\section*{Effective stiffness of a stack of wiring and via levels: solution key}

\subsection*{Question}

A stack of flat wiring and via levels fills the region $0<x_3<H$ and is unbounded in the directions 1 and 2. Level $k$ has thickness $h_k$, with $\sum_k h_k=H$. The following premises hold.
\begin{enumerate}
\item Each level is represented by one homogeneous, linearly elastic layer whose stiffness is transversely isotropic about the normal $x_3$.
\item The strain energy density of each layer is positive for every non-zero strain.
\item Neighbouring layers are perfectly bonded: displacement and traction are continuous across each interface.
\item The stack is in static equilibrium without body forces, strains are small, and strain is measured from a stress-free state at fixed temperature.
\end{enumerate}

\noindent (a) Show which stress and strain components are common to all layers when the stack carries a uniform mean strain. [5 marks]

\noindent (b) Derive the effective constants $C_{33}^*$, $C_{13}^*$ and $C_{44}^*$. [5 marks]

\noindent (c) Derive $C_{11}^*$, $C_{12}^*$ and $C_{66}^*$, and show that the stack is transversely isotropic. [5 marks]

\noindent (d) Show that the effective stiffness also gives the stored energy, and that it is positive definite. [4 marks]

\noindent (e) Compare $C_{11}^*$ and $C_{33}^*$ with plain thickness averages, and find the equal-biaxial modulus of a stack with traction-free faces. [5 marks]

\noindent (f) Evaluate the constants for a model stack of copper and polyimide redistribution layers. [6 marks]

\subsection*{Conventions}

Latin indices run over 1, 2, 3 and Greek indices over 1, 2; repeated indices are summed. Tensile stress and extension are positive. The engineering shear strains are $\gamma_{ij}=2\varepsilon_{ij}$ for $i\neq j$, and the stiffness indices 4, 5, 6 denote the pairs 23, 13, 12. In each layer
\begin{align}
\sigma_{11}&=C_{11}\varepsilon_{11}+C_{12}\varepsilon_{22}+C_{13}\varepsilon_{33},\label{s11}\\
\sigma_{22}&=C_{12}\varepsilon_{11}+C_{11}\varepsilon_{22}+C_{13}\varepsilon_{33},\label{s22}\\
\sigma_{33}&=C_{13}(\varepsilon_{11}+\varepsilon_{22})+C_{33}\varepsilon_{33},\label{s33}\\
\sigma_{23}&=C_{44}\gamma_{23},\qquad \sigma_{13}=C_{44}\gamma_{13},\qquad \sigma_{12}=C_{66}\gamma_{12},\label{shear}
\end{align}
with $C_{66}=(C_{11}-C_{12})/2$. Premise 2, applied to a strain with a single non-zero component, gives $C_{33}>0$ and $C_{44}>0$, so division by these constants is allowed. The thickness average of a quantity $q$ is
\begin{equation}
\langle q\rangle=\frac1H\int_0^H q\,dx_3 .
\end{equation}
For a quantity that is constant in each layer this is $\sum_k h_kq_k/H$.

\subsection*{(a) Fields common to all layers}

Let $E_{ij}$ be a constant symmetric strain. The faces $x_3=0$ and $x_3=H$ are given the displacement $u_i=E_{ij}x_j$. Inside the stack, take
\begin{equation}
u_i=E_{ij}x_j+w_i(x_3),\qquad w_i(0)=w_i(H)=0,\label{u}
\end{equation}
where $w_i$ is continuous, as bonding requires, and smooth within each layer. Differentiation gives
\begin{equation}
\varepsilon_{\alpha\beta}=E_{\alpha\beta},\qquad
\gamma_{\alpha3}=2E_{\alpha3}+\frac{dw_\alpha}{dx_3},\qquad
\varepsilon_{33}=E_{33}+\frac{dw_3}{dx_3}.\label{strain}
\end{equation}
The in-plane strains $\varepsilon_{11},\varepsilon_{22},\gamma_{12}$ are therefore the same in all layers. Because $w_i$ is continuous,
\begin{equation}
\left\langle \frac{dw_i}{dx_3}\right\rangle=\frac{w_i(H)-w_i(0)}{H}=0 ,
\end{equation}
so that $\langle\varepsilon_{ij}\rangle=E_{ij}$: the prescribed strain is the mean strain.

Stiffness and strain depend on $x_3$ alone, and so does the stress. The equilibrium condition $\partial\sigma_{ij}/\partial x_j=0$ reduces within each layer to
\begin{equation}
\frac{d\sigma_{i3}}{dx_3}=0 .
\end{equation}
Thus $\sigma_{i3}$ is constant in each layer. Traction continuity makes this constant the same on both sides of every interface, hence
\begin{equation}
\sigma_{13},\ \sigma_{23},\ \sigma_{33}\ \text{are the same in all layers.}\label{traction}
\end{equation}
The remaining stresses $\sigma_{11},\sigma_{22},\sigma_{12}$ and the remaining strains $\gamma_{13},\gamma_{23},\varepsilon_{33}$ may jump at an interface.

The effective stiffness is defined by the linear relation between $\langle\sigma_{ij}\rangle$ and $\langle\varepsilon_{ij}\rangle$ in these states. Parts (b) and (c) find the three common tractions from the mean strain. The constitutive law then gives $dw_i/dx_3$ in each layer, and integration from $x_3=0$ gives $w_i$. The condition $w_i(H)=0$ is met because the tractions are chosen to give the prescribed mean strain. The assumed displacement \eqref{u} is thus a solution of the full elastic problem.

\subsection*{(b) Constants that involve the normal direction}

The strategy is to express the jumping quantities through the common ones and then to average. Solving \eqref{s33} for the normal strain gives
\begin{equation}
\varepsilon_{33}=\frac{\sigma_{33}}{C_{33}}-\frac{C_{13}}{C_{33}}(\varepsilon_{11}+\varepsilon_{22}).\label{e33}
\end{equation}
On the right, $\sigma_{33}$, $\varepsilon_{11}$ and $\varepsilon_{22}$ are common to all layers and leave the average as factors:
\begin{equation}
\langle\varepsilon_{33}\rangle=\sigma_{33}\left\langle\frac1{C_{33}}\right\rangle-\left\langle\frac{C_{13}}{C_{33}}\right\rangle(\varepsilon_{11}+\varepsilon_{22}).
\end{equation}
Since $C_{33}>0$ in each layer, $\langle1/C_{33}\rangle>0$, and the equation can be solved for the stress:
\begin{equation}
\sigma_{33}=\frac{\langle C_{13}/C_{33}\rangle}{\langle1/C_{33}\rangle}(\varepsilon_{11}+\varepsilon_{22})+\frac{1}{\langle1/C_{33}\rangle}\langle\varepsilon_{33}\rangle.\label{s33eff}
\end{equation}
Comparison with the form of \eqref{s33} yields
\begin{equation}
\boxed{C_{33}^*=\frac1{\langle1/C_{33}\rangle},\qquad C_{13}^*=\frac{\langle C_{13}/C_{33}\rangle}{\langle1/C_{33}\rangle}.}\label{res33}
\end{equation}

For out-of-plane shear, \eqref{shear} gives $\gamma_{23}=\sigma_{23}/C_{44}$ with a common $\sigma_{23}$. Averaging,
\begin{equation}
\langle\gamma_{23}\rangle=\sigma_{23}\left\langle\frac1{C_{44}}\right\rangle
\quad\Rightarrow\quad
\boxed{C_{44}^*=\frac1{\langle1/C_{44}\rangle}.}\label{res44}
\end{equation}
The pair 13 obeys the same equation, so $C_{55}^*=C_{44}^*$.

\subsection*{(c) In-plane constants}

Insert \eqref{e33} into \eqref{s11}:
\begin{equation}
\sigma_{11}=\left(C_{11}-\frac{C_{13}^2}{C_{33}}\right)\varepsilon_{11}+\left(C_{12}-\frac{C_{13}^2}{C_{33}}\right)\varepsilon_{22}+\frac{C_{13}}{C_{33}}\sigma_{33}.\label{s11b}
\end{equation}
Every field on the right is now common to all layers. The average is
\begin{equation}
\langle\sigma_{11}\rangle=\left\langle C_{11}-\frac{C_{13}^2}{C_{33}}\right\rangle\varepsilon_{11}+\left\langle C_{12}-\frac{C_{13}^2}{C_{33}}\right\rangle\varepsilon_{22}+\left\langle\frac{C_{13}}{C_{33}}\right\rangle\sigma_{33}.
\end{equation}
Substituting \eqref{s33eff} for $\sigma_{33}$ and collecting the factors of $\varepsilon_{11}$ and $\varepsilon_{22}$ gives
\begin{equation}
\boxed{C_{11}^*=\left\langle C_{11}-\frac{C_{13}^2}{C_{33}}\right\rangle+\frac{\langle C_{13}/C_{33}\rangle^2}{\langle1/C_{33}\rangle},}\label{res11}
\end{equation}
\begin{equation}
\boxed{C_{12}^*=\left\langle C_{12}-\frac{C_{13}^2}{C_{33}}\right\rangle+\frac{\langle C_{13}/C_{33}\rangle^2}{\langle1/C_{33}\rangle}.}\label{res12}
\end{equation}
The factor of $\langle\varepsilon_{33}\rangle$ is $\langle C_{13}/C_{33}\rangle/\langle1/C_{33}\rangle$, which is again $C_{13}^*$. The effective stiffness matrix is therefore symmetric. Exchanging the indices 1 and 2 gives the corresponding equation for $\langle\sigma_{22}\rangle$.

For in-plane shear, $\gamma_{12}$ is common to all layers, so
\begin{equation}
\langle\sigma_{12}\rangle=\langle C_{66}\rangle\gamma_{12}
\quad\Rightarrow\quad
\boxed{C_{66}^*=\langle C_{66}\rangle.}\label{res66}
\end{equation}
Subtracting \eqref{res12} from \eqref{res11} cancels the terms with $C_{13}$:
\begin{equation}
\frac{C_{11}^*-C_{12}^*}{2}=\left\langle\frac{C_{11}-C_{12}}2\right\rangle=C_{66}^* .
\end{equation}
This is the condition for isotropy in the plane, and the stack is transversely isotropic about $x_3$ with five independent constants. The formulas contain thickness averages alone. Hence a change in the order of the layers, or a repetition of the whole sequence, leaves the effective constants unchanged.

\subsection*{(d) Stored energy}

Let $W$ be the mean strain energy per volume, so that $2W=\langle\sigma_{ij}\varepsilon_{ij}\rangle$. In each product one factor is common to all layers: the strain for the in-plane pairs, and the stress for the pairs that contain the index 3. That factor leaves the average, and
\begin{equation}
2W=\langle\sigma_{ij}\varepsilon_{ij}\rangle=\langle\sigma_{ij}\rangle\langle\varepsilon_{ij}\rangle .\label{energy}
\end{equation}
Expressing $\langle\sigma_{ij}\rangle$ through the effective constants shows that a homogeneous body with stiffness $C^*$ and strain $E_{ij}$ stores the same energy per volume as the stack.

If $E_{ij}\neq0$, the strain cannot vanish in all layers, because its average is $E_{ij}$. At least one layer then has positive energy by premise 2, and no layer has negative energy. Thus $W>0$ for every non-zero mean strain, and $C^*$ is positive definite.

\subsection*{(e) Comparison with plain averages}

The Cauchy--Schwarz inequality $\langle ab\rangle^2\le\langle a^2\rangle\langle b^2\rangle$ with $a=\sqrt{C_{33}}$ and $b=1/\sqrt{C_{33}}$ gives $1\le\langle C_{33}\rangle\langle1/C_{33}\rangle$, or
\begin{equation}
C_{33}^*\le\langle C_{33}\rangle .
\end{equation}
With $a=C_{13}/\sqrt{C_{33}}$ and $b=1/\sqrt{C_{33}}$ it gives
\begin{equation}
\frac{\langle C_{13}/C_{33}\rangle^2}{\langle1/C_{33}\rangle}\le\left\langle\frac{C_{13}^2}{C_{33}}\right\rangle
\quad\Rightarrow\quad C_{11}^*\le\langle C_{11}\rangle .
\end{equation}
Equality in the second case requires $a$ to be proportional to $b$, that is, the same $C_{13}$ in all layers.

For two materials A and B with thickness fractions $\phi$ and $1-\phi$, set $p=\phi/C_{33}^A$ and $q=(1-\phi)/C_{33}^B$. Then
\begin{align}
\langle C_{11}\rangle-C_{11}^*
&=p(C_{13}^A)^2+q(C_{13}^B)^2-\frac{(pC_{13}^A+qC_{13}^B)^2}{p+q}\nonumber\\
&=\frac{pq}{p+q}(C_{13}^A-C_{13}^B)^2\nonumber\\
&=\frac{\phi(1-\phi)(C_{13}^A-C_{13}^B)^2}{\phi C_{33}^B+(1-\phi)C_{33}^A}.\label{gap}
\end{align}

Now let the faces be traction-free, with equal in-plane strains $\varepsilon_{11}=\varepsilon_{22}=\varepsilon$ and no in-plane shear. Then $\sigma_{33}=0$ throughout, and \eqref{s11b} gives $\langle\sigma_{11}\rangle=B^*\varepsilon$ with
\begin{equation}
B^*=\left\langle C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right\rangle .\label{biax}
\end{equation}
The equal-biaxial modulus is thus the thickness average of the layer moduli. The effective constants give the same value, since $C_{11}^*+C_{12}^*-2(C_{13}^*)^2/C_{33}^*$ reduces to \eqref{biax} when \eqref{res33}, \eqref{res11} and \eqref{res12} are inserted.

\subsection*{(f) Copper and polyimide redistribution layers}

\paragraph{Model stack.} Three continuous copper planes, each 4000 nm thick, alternate with four via-free polyimide layers, each 6000 nm thick. The copper fraction is
\begin{equation}
\phi=\frac{3h_{\rm Cu}}{3h_{\rm Cu}+4h_{\rm PI}}=0.333.
\end{equation}

\paragraph{Copper.} The compiled room-temperature crystal constants are $c_{11}=168.3$ GPa, $c_{12}=121.2$ GPa and $c_{44}=75.7$ GPa (listed by Blaschke). The planes are modelled as isotropic aggregates of randomly oriented grains. The bulk modulus is $K=(c_{11}+2c_{12})/3=137$ GPa. The Voigt average (uniform strain) and the Reuss average (uniform stress) of the shear modulus are
\begin{align}
G_{\rm V}&=\frac{c_{11}-c_{12}+3c_{44}}5=54.8\ \text{GPa},\\
G_{\rm R}&=\frac{5(c_{11}-c_{12})c_{44}}{4c_{44}+3(c_{11}-c_{12})}=40.1\ \text{GPa}.
\end{align}
The model assumes their arithmetic mean, $G=47.5$ GPa. For an isotropic layer $C_{11}=C_{33}=K+4G/3$, $C_{12}=C_{13}=K-2G/3$ and $C_{44}=C_{66}=G$.

\paragraph{Polyimide.} The model polyimide is isotropic with an assumed Young's modulus $Y=3$ GPa and an assumed Poisson ratio $\nu=0.35$. Inverting the isotropic compliance gives
\begin{equation}
C_{33}=\frac{Y(1-\nu)}{(1+\nu)(1-2\nu)},\quad
C_{13}=\frac{Y\nu}{(1+\nu)(1-2\nu)},\quad
C_{44}=\frac{Y}{2(1+\nu)} .
\end{equation}

\begin{center}
\begin{tabular}{lccc}
Layer & $C_{11}=C_{33}$ (GPa) & $C_{12}=C_{13}$ (GPa) & $C_{44}=C_{66}$ (GPa)\\
\hline
copper & 200 & 105 & 47.5\\
polyimide & 4.81 & 2.59 & 1.11
\end{tabular}
\end{center}

\paragraph{Effective constants.} Two of the averages needed are
\begin{equation}
\left\langle\frac1{C_{33}}\right\rangle=0.140\ \text{GPa}^{-1},\qquad
\left\langle\frac{C_{13}}{C_{33}}\right\rangle=0.534.
\end{equation}
Equations \eqref{res33}, \eqref{res44}, \eqref{res11}, \eqref{res12}, \eqref{res66} and \eqref{biax}, evaluated with unrounded intermediate values, give

\begin{center}
\begin{tabular}{lc}
Constant of the model stack & Value (GPa)\\
\hline
$C_{11}^*$ & 52.6\\
$C_{12}^*$ & 19.5\\
$C_{13}^*$ & 3.81\\
$C_{33}^*$ & 7.14\\
$C_{44}^*$ & 1.65\\
$C_{66}^*$ & 16.6\\
$B^*$ & 68.0
\end{tabular}
\end{center}

The ratio $C_{11}^*/C_{33}^*$ is 7.37. The plain average $\langle C_{11}\rangle=\langle C_{33}\rangle$ is 70.0 GPa. It exceeds $C_{11}^*$ by 17.3 GPa, in agreement with \eqref{gap}.

How do the in-plane and normal stiffnesses change with the copper fraction $\phi$? The plot shows $C_{11}^*$, $C_{33}^*$ and the plain average for the layer constants tabulated above, with the model stack marked at $\phi=0.333$. While $C_{11}^*$ climbs steadily below the plain average, $C_{33}^*$ is still only 9.40 GPa at $\phi=1/2$ and rises steeply only as the polyimide fraction becomes small.

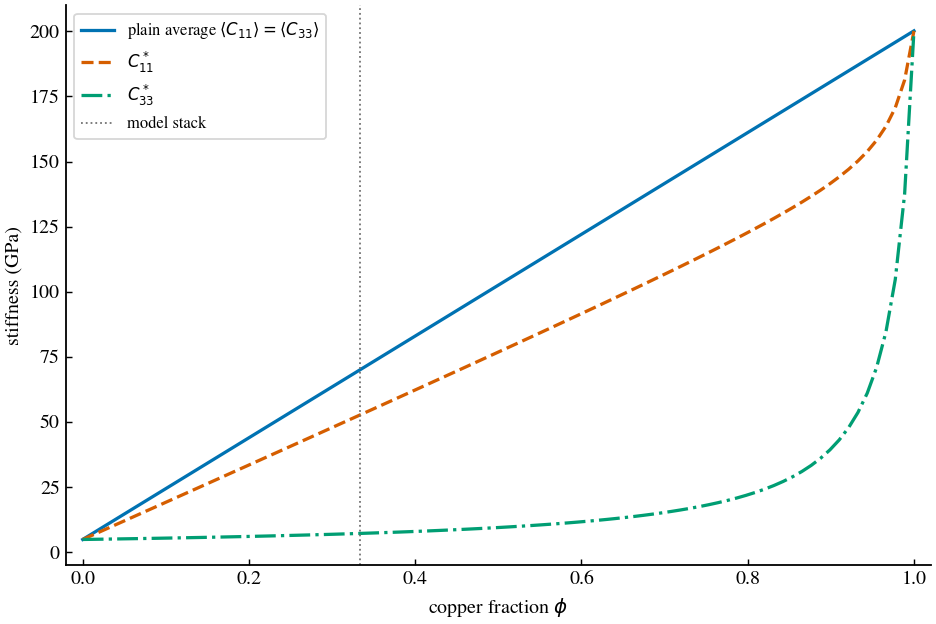

\paragraph{Check by energy.} Let $E_{11}=\eta$ be the single non-zero mean strain, and let the normal strains be $s\eta$ in copper and $r\eta$ in polyimide. Zero mean normal strain requires $r=-\phi s/(1-\phi)$. The energy is
\begin{equation}
\begin{aligned}
\frac{2W}{\eta^2}={}&\phi\left(C_{11}^{\rm Cu}+2C_{13}^{\rm Cu}s+C_{33}^{\rm Cu}s^2\right)\\
&+(1-\phi)\left(C_{11}^{\rm PI}+2C_{13}^{\rm PI}r+C_{33}^{\rm PI}r^2\right).
\end{aligned}
\end{equation}
Setting its derivative with respect to $s$ to zero gives $C_{13}^{\rm Cu}+C_{33}^{\rm Cu}s=C_{13}^{\rm PI}+C_{33}^{\rm PI}r$, which is the equality of normal tractions. The second derivative is positive, so this is the minimum, and by (d) its value is $C_{11}^*$. Numerical minimisation gives $s=-0.507$ and $2W/\eta^2=52.6$ GPa, equal to the tabulated $C_{11}^*$. The polyimide has $r=0.253$. For $\eta>0$ the copper planes thus become thinner and the polyimide layers thicker, while the total thickness stays fixed.